A hot ceramic slab (1073 K) lets oxide ions through but no electrons. Oxygen is at 0.21 atm on one side and 0.001 atm on the other, and each face carries a metal electrode. In this idealized model the steady oxygen flow is zero until a wire joins the electrodes. The figure shows how a voltage can hold back the reaction, and then the ions.

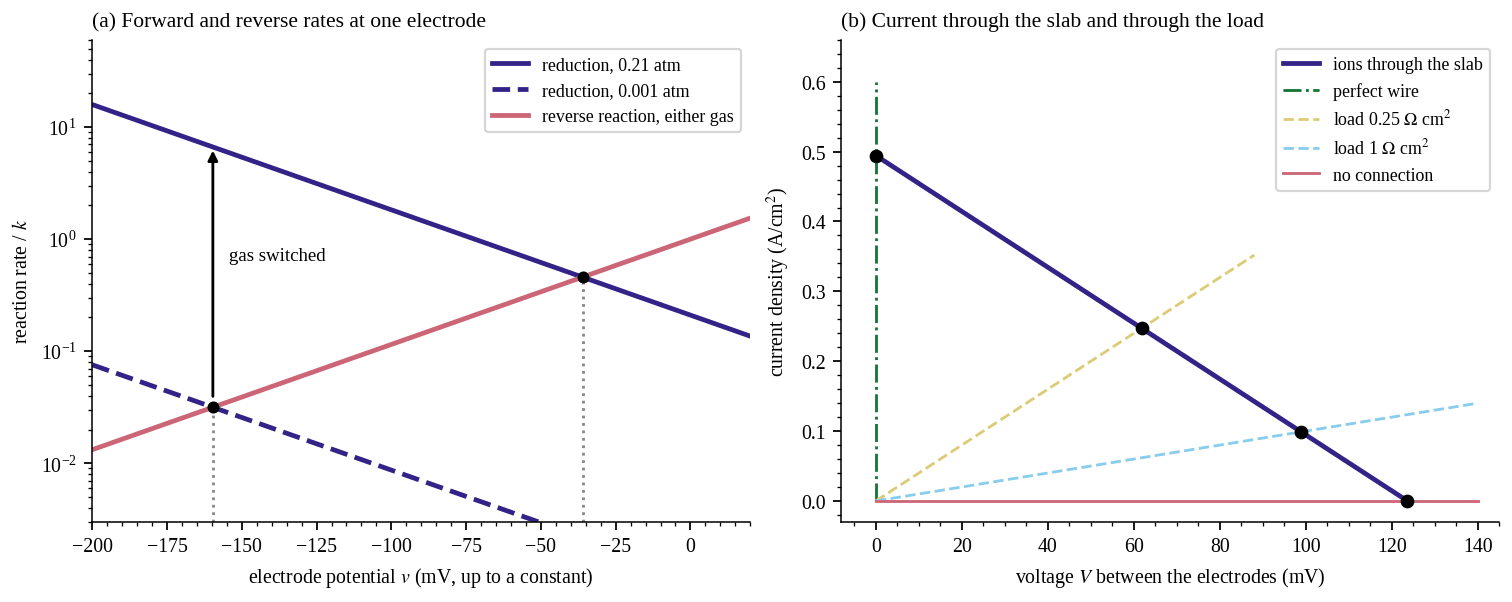

**Panel (a)** follows one electrode. The horizontal axis is its potential relative to the adjacent ceramic, from −200 to 20 mV, with an arbitrary zero. The vertical axis is reaction rate, on a logarithmic scale. Two parallel dark blue lines slope down to the right: reduction, which turns oxygen gas into ions using electrons from the metal. The solid line is for 0.21 atm; the dashed one, for 0.001 atm, lies far below. A salmon line, the reverse reaction, climbs with equal steepness and serves both gases. It crosses the dashed line near −160 mV and the solid line near −36 mV. Black dots mark the crossings, and dotted lines drop from them to the axis. From the left dot, an arrow labelled "gas switched" points straight up to the solid line.

**Panel (b)** plots current density against the voltage between the electrodes. A dark blue line, the ions crossing the slab, falls straight from about 0.49 A/cm² at zero voltage to zero current at the right. Four lines for the external connection start at the origin: a vertical green one (perfect wire), a steep yellow one (0.25 Ω cm²), a shallow light blue one (1 Ω cm²) and a flat salmon one (no connection). Dots mark where each meets the blue line.

**What it means.** Switching the gas multiplies reduction by 210, about 2.3 decades: the arrow's height. Reduction now outruns its reverse, drains electrons from the metal and raises the potential. Each line in (a) changes by one decade per 106 mV, one falling and the other rising, so the gap closes by a decade every 53 mV. The net reaction stops at the right-hand dot. That dot is also higher than the left one: at the new balance, both reactions run about 14 times faster than at the old one, yet nothing accumulates.

The other electrode stays in the thin gas, so the distance between the dotted lines is the voltage of the unconnected cell. Subtract their positions and you have the point where the blue line in (b) reaches zero.

A connection lets electrons leave one electrode and reach the other, which lowers the voltage. If the electrode reactions are fast enough to stay balanced, the missing part of the voltage drives ions through the slab. With the yellow load, voltage and current are both half their maximum values, so the slab's own resistance must equal that load. Along the whole blue line, slab and gases are the same; only the path for electrons changes.